# Worst-case hot-spot underestimate between temperature sensors

A temperature sensor beside a hot spot reads less than the peak. On a sheet that conducts heat along one direction and loses it to a cooled base, a cap on the heat flux limits how much less. This page derives that limit twice and applies it to a model amplifier strip of the gallium nitride on silicon carbide kind.

## Model and result

The coordinate $x$ runs along the strip. The temperature is taken as uniform across the strip's width and through its thickness. The symbols are:

- $u(x)$: temperature rise above the base, in K
- $k$, $t$: effective thermal conductivity and thickness, so that $kt$ is the sheet conductance
- $h$: loss coefficient, so that the sheet loses $hu$ per unit area to the base
- $q(x)$: heat flux supplied per unit area, with $0\le q(x)\le q_m$

Here $k$, $t$ and $h$ are positive constants. In the steady state, the heat balance of a short length of sheet is

$$kt\,u''(x)-h\,u(x)+q(x)=0. \tag{1}$$

The flux is piecewise continuous, and $u$ and $u'$ are continuous. Put the origin at an interior peak:

$$u(0)=u_p,\qquad u'(0)=0,\qquad L=\sqrt{\frac{kt}{h}}.$$

The sensor sits at $x>0$ and reads the local rise $u(x)$. A sensor on the other side is covered by reversing the axis.

**Result.** The sensor reads low by at most

$$u_p-u(x)\le\left(\frac{q_m}{h}-u_p\right)\left(\cosh\frac{x}{L}-1\right). \tag{2}$$

If the rise is nonnegative from the peak to the sensor, then also

$$u_p-u(x)\le\frac{q_m x^2}{2kt}. \tag{3}$$

The first limit uses the peak rise; the second does not.

### Two facts about signs

**The peak satisfies $u_p\le q_m/h$.** Suppose instead that $u_p>q_m/h$. Near the peak, equation (1) gives $u''\ge(hu-q_m)/(kt)>0$. Since $u'(0)=0$, the rise would then increase on moving away from the origin, which contradicts a peak.

**The rise is nonnegative on a finite sheet whose ends are insulated or held at a nonnegative rise.** Suppose $u$ had a negative minimum. It would lie in the interior or at an insulated end, where $u'=0$. Near it, $u''=(hu-q)/(kt)<0$, so $u$ would fall further on moving into the sheet. This contradicts a minimum. Such end conditions therefore supply the premise of (3).

### Electrothermal feedback

The flux may depend on the local temperature. Equation (1) then holds with the flux that the steady state has, and the derivations use that flux through its cap. The value $q_m$ must therefore bound the flux with feedback included.

## Derivation 1: integrate outward from the peak

This route turns the heat balance into an integral over the flux between peak and sensor.

**Step 1. Choose a weight.** Let $\xi$ run from the peak to the sensor, and define

$$g(\xi)=\sinh\frac{x-\xi}{L}.$$

It satisfies $g''=g/L^2$, $g(x)=0$ and $g'(x)=-1/L$. It is nonnegative for $0\le\xi\le x$.

**Step 2. Integrate the heat balance.** Divide (1) by $kt$, multiply by $g$ and integrate:

$$\int_0^x g\left(u''-\frac{u}{L^2}\right)d\xi=-\frac{1}{kt}\int_0^x g\,q\,d\xi.$$

Two integrations by parts move the derivatives from $u$ to $g$. The remaining integral cancels because $g''=g/L^2$, so the left side is

$$\Big[g\,u'-g'\,u\Big]_0^x=\frac{u(x)}{L}-\frac{u_p}{L}\cosh\frac{x}{L}.$$

The term with $u'(0)$ has dropped out because the slope at the peak is zero. Hence

$$u(x)=u_p\cosh\frac{x}{L}-\frac{L}{kt}\int_0^x\sinh\frac{x-\xi}{L}\,q(\xi)\,d\xi. \tag{4}$$

**Step 3. Insert the flux cap.** The weight is nonnegative, so replacing $q$ by $q_m$ cannot reduce the integral. Since

$$\int_0^x\sinh\frac{x-\xi}{L}\,d\xi=L\left(\cosh\frac{x}{L}-1\right),\qquad \frac{L^2}{kt}=\frac1h,$$

equation (4) gives

$$u(x)\ge u_p\cosh\frac{x}{L}-\frac{q_m}{h}\left(\cosh\frac{x}{L}-1\right).$$

Subtracting both sides from $u_p$ yields (2).

**Step 4. Remove the peak rise.** Integrate $u''$ twice from the peak, again with zero initial slope:

$$u_p-u(x)=-\int_0^x(x-\xi)u''(\xi)\,d\xi
=\frac{1}{kt}\int_0^x(x-\xi)\big[q(\xi)-h\,u(\xi)\big]d\xi.$$

If $u\ge0$ on the segment, the bracket is at most $q_m$. The integral of $x-\xi$ is $x^2/2$, and (3) follows.

## Derivation 2: compare inward from the sensor

This route fixes the sensor reading and asks how high the peak can be. It uses a maximum principle in place of an integral formula.

**Step 1. Reflect the segment.** Write $u_s=u(x)$ for the reading. On $-x\le\xi\le x$ define the even profile $U(\xi)=u(|\xi|)$, with flux $q(|\xi|)$. Because $u'(0)=0$, the slope of $U$ is continuous at the origin. The profile obeys (1), and both its ends have the value $u_s$.

**Step 2. Construct the fully heated profile.** With flux $q_m$ everywhere on this interval and the same end values, the solution of (1) is

$$v(\xi)=\frac{q_m}{h}-\left(\frac{q_m}{h}-u_s\right)\frac{\cosh(\xi/L)}{\cosh(x/L)}. \tag{5}$$

The constant term balances $q_m$. The hyperbolic term solves the equation without a source and sets the end values.

**Step 3. Compare the profiles.** Let $w=U-v$. Subtracting the two heat balances gives

$$w''-\frac{w}{L^2}=\frac{q_m-q}{kt}\ge0,\qquad w(-x)=w(x)=0.$$

Suppose $w$ were positive somewhere. It would then have a positive maximum at an interior point, with $w'=0$ there. In a neighbourhood of that point $w''\ge w/L^2>0$, apart from isolated jumps of the flux. The slope would increase through zero, so $w$ would exceed its supposed maximum nearby. This is a contradiction. Hence $w\le0$ and $U\le v$ on the whole interval.

**Step 4. Read off the peak.** At $\xi=0$ the comparison gives

$$u_p\le\frac{q_m}{h}-\frac{q_m/h-u_s}{\cosh(x/L)}. \tag{6}$$

Multiply by $\cosh(x/L)$ and collect the terms:

$$u_p-u_s\le\left(\frac{q_m}{h}-u_p\right)\left(\cosh\frac{x}{L}-1\right).$$

This is (2).

**Step 5. Remove the reading.** Subtract $u_s$ from (6):

$$u_p-u_s\le\left(\frac{q_m}{h}-u_s\right)\left(1-\frac{1}{\cosh(x/L)}\right). \tag{7}$$

If $u_s\ge0$, the first factor is at most $q_m/h$, so

$$u_p-u_s\le\frac{q_m}{h}\left(1-\frac{1}{\cosh(x/L)}\right). \tag{8}$$

Put $z=x/L$. From $\cosh z=\cosh^2(z/2)+\sinh^2(z/2)\ge\cosh^2(z/2)$ and $\tanh(z/2)\le z/2$,

$$1-\frac1{\cosh z}=\frac{2\sinh^2(z/2)}{\cosh z}\le2\tanh^2\frac z2\le\frac{z^2}{2}.$$

Since $q_m/(hL^2)=q_m/(kt)$, this gives (3).

The nonnegative reading matters in this step. For $x>0$, $\cosh z-1$ exceeds $z^2/2$, so the right side of (2) exceeds that of (3) when $u_p$ is close enough to zero. Limit (3) therefore does not follow from (2) by expanding the hyperbolic cosine.

## What each route assumes

Both routes use the steady one-dimensional balance (1), constant positive $kt$ and $h$, the cap $q\le q_m$ between peak and sensor, and zero slope at the peak. Neither needs the flux beyond the sensor, except where it helps to establish that the rise is nonnegative.

| Point | Derivation 1 | Derivation 2 |
|---|---|---|
| Data held fixed | peak rise and zero slope | sensor reading, after reflection |
| Key property | nonnegative weight $g$ | no positive interior maximum of $w$ |
| Use of linearity | integral formula for $u$ | difference of two profiles |
| Extra premise for (3) | $u\ge0$ on the whole segment | $u\ge0$ at the sensor |
| Direct outcome | lower limit on the reading | upper limit on the peak |

The two sign premises are equivalent. If $u\ge0$ at the sensor, a negative minimum on the segment would lie at the origin or in the interior, where $u'=0$. Since $q\ge0$, the argument given for the finite sheet excludes it, so $u\ge0$ on the whole segment. Step 4 of derivation 1 also covers $h=0$: the loss term then vanishes, and no sign premise is needed.

## A flux that reaches the limit

Take an infinite sheet with flux $q_m$ for $|x|<a$, zero flux outside, and a rise that vanishes far away. The solution of (1) is

$$u(x)=\begin{cases}
\dfrac{q_m}{h}\left(1-e^{-a/L}\cosh\dfrac{x}{L}\right), & |x|\le a,\\
\dfrac{q_m}{h}\sinh\dfrac{a}{L}\;e^{-|x|/L}, & |x|\ge a.
\end{cases}$$

Value and slope match at $|x|=a$. The peak is $u_p=(q_m/h)(1-e^{-a/L})$, so for $0\le x\le a$

$$u_p-u(x)=\frac{q_m}{h}e^{-a/L}\left(\cosh\frac{x}{L}-1\right)
=\left(\frac{q_m}{h}-u_p\right)\left(\cosh\frac{x}{L}-1\right).$$

This is equality in (2). For a prescribed peak with $0<u_p<q_m/h$, the required half-width is

$$a=-L\ln\left(1-\frac{h u_p}{q_m}\right).$$

For sensors with $x\le a$, limit (2) cannot be lowered without a further premise.

The factor $1/2$ in (3) cannot be lowered either. Set $a=x$ and divide the underestimate by $q_mx^2/(2kt)$. The ratio is $2e^{-z}(\cosh z-1)/z^2$, which tends to 1 as $z\to0$.

## A periodic flux as a check

Let the heating repeat along the strip with period $P$, and set $b=2\pi/P$:

$$q(x)=\frac{q_m}{2}\big(1+\cos bx\big),\qquad
u(x)=\frac{q_m}{2h}\left(1+\frac{\cos bx}{1+b^2L^2}\right).$$

Substitution in (1) confirms the profile. The underestimate and its limit from (2) are

$$u_p-u(x)=\frac{q_m}{2h}\,\frac{1-\cos bx}{1+b^2L^2},\qquad
\frac{q_m}{2h}\,\frac{b^2L^2}{1+b^2L^2}\left(\cosh\frac xL-1\right).$$

Since $1-\cos bx\le b^2x^2/2$ and $\cosh(x/L)-1\ge x^2/(2L^2)$, the first is at most the second. Their ratio tends to 1 as $x\to0$, because the flux at the peak equals its cap.

## Numbers for a model amplifier strip

The model strip has an assumed effective conductivity of 300 W/(m K), an assumed thickness of 100 µm and an assumed loss coefficient of 10 W/(cm² K). The assumed flux cap is 1000 W/cm². These parameters define the model; they are not measured properties of gallium nitride or silicon carbide. They give

$$L=548\ \text{µm},\qquad \frac{q_m}{h}=100\ \text{K}.$$

For an assumed peak rise of 60 K, the limits are as follows.

| Distance $x$ (µm) | Limit (2) (K) | Limit (8) (K) | Limit (3) (K) |
|---|---|---|---|
| 100 | 0.669 | 1.64 | 1.67 |
| 200 | 2.70 | 6.32 | 6.67 |
| 300 | 6.15 | 13.3 | 15 |
| 400 | 11.1 | 21.8 | 26.7 |

The heated half-width that attains limit (2) at this peak is 502 µm. It exceeds every distance in the table, so each value in the second column is attained on an infinite sheet.

Distance $x$ from the peak is varied in the plot of the three limits, with $k$ = 300 W/(m K), $t$ = 100 µm, $h$ = 10 W/(cm² K) and $q_m$ = 1000 W/cm² held fixed, and $u_p$ = 60 K in limit (2). Limits (3) and (8) nearly coincide close to the peak and separate farther out, while limit (2), which uses the peak rise, stays well below both.

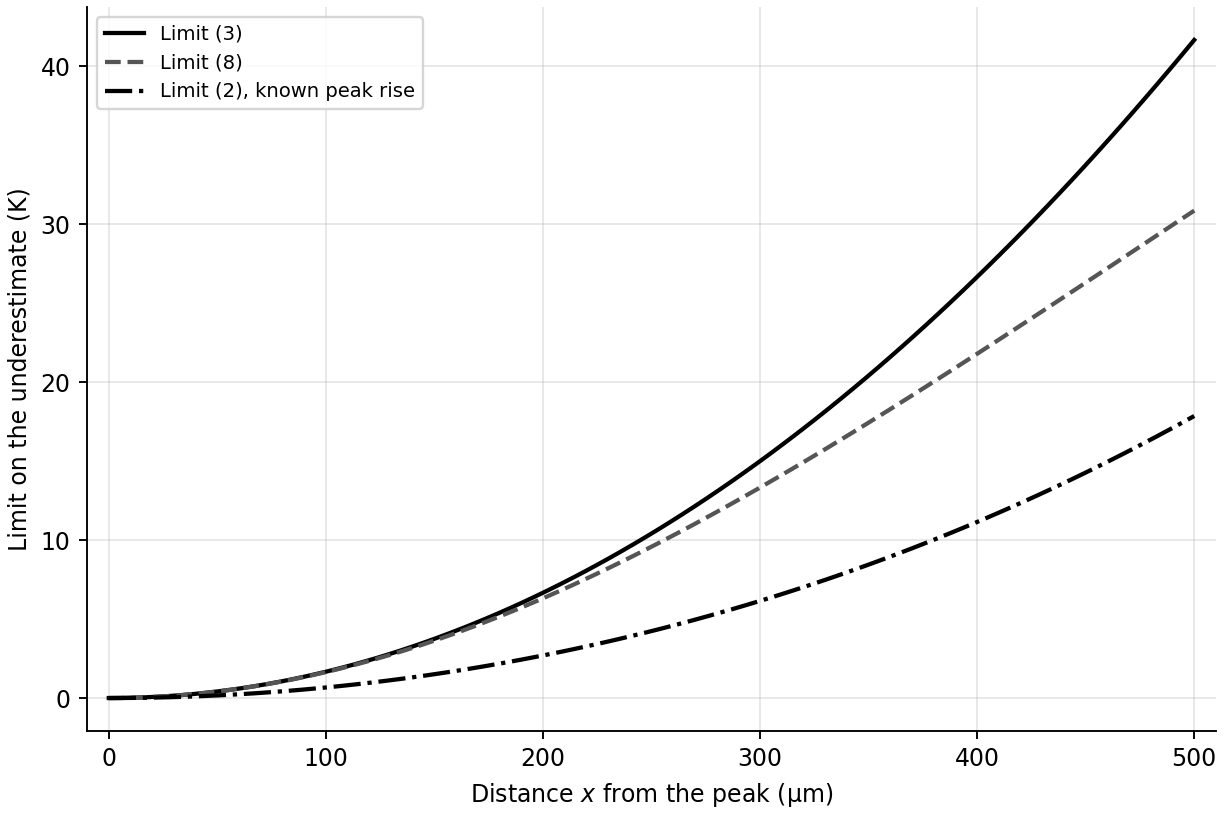

For the periodic flux, take an assumed period of 600 µm and a sensor at 300 µm. The peak rise is now 51.5 K. The sensor reads low by 2.95 K, and (2) allows 7.46 K.

## Placing two sensors

Let two sensors be a distance $d$ apart, and let the highest point between them be an interior peak. The nearer sensor is at most $d/2$ away. Since $u_p\le q_m/h$, the right side of (2) does not decrease with distance. The nearer sensor therefore reads low by at most

$$\left(\frac{q_m}{h}-u_p\right)\left(\cosh\frac{d}{2L}-1\right).$$

The higher of the two readings, $u_r$, is at least the nearer reading, so it obeys the same limit. Solving for the unknown peak gives

$$u_p\le\frac{q_m}{h}-\frac{q_m/h-u_r}{\cosh(d/2L)}. \tag{9}$$

For an assumed spacing of 400 µm and an assumed higher reading of 50 K, the peak rise in the model is at most 53.2 K.

To keep the underestimate within a tolerance $\delta$ without knowing the peak, set $x=d/2$ in (3). For nonnegative rises, a sufficient spacing is

$$d\le\sqrt{\frac{8kt\,\delta}{q_m}}.$$

Limit (8) permits a larger spacing when $0<\delta<q_m/h$:

$$d\le2L\,\operatorname{arcosh}\frac{1}{1-h\delta/q_m}.$$

For an assumed tolerance of 5 K, the two spacings are 346.4 µm and 353.9 µm.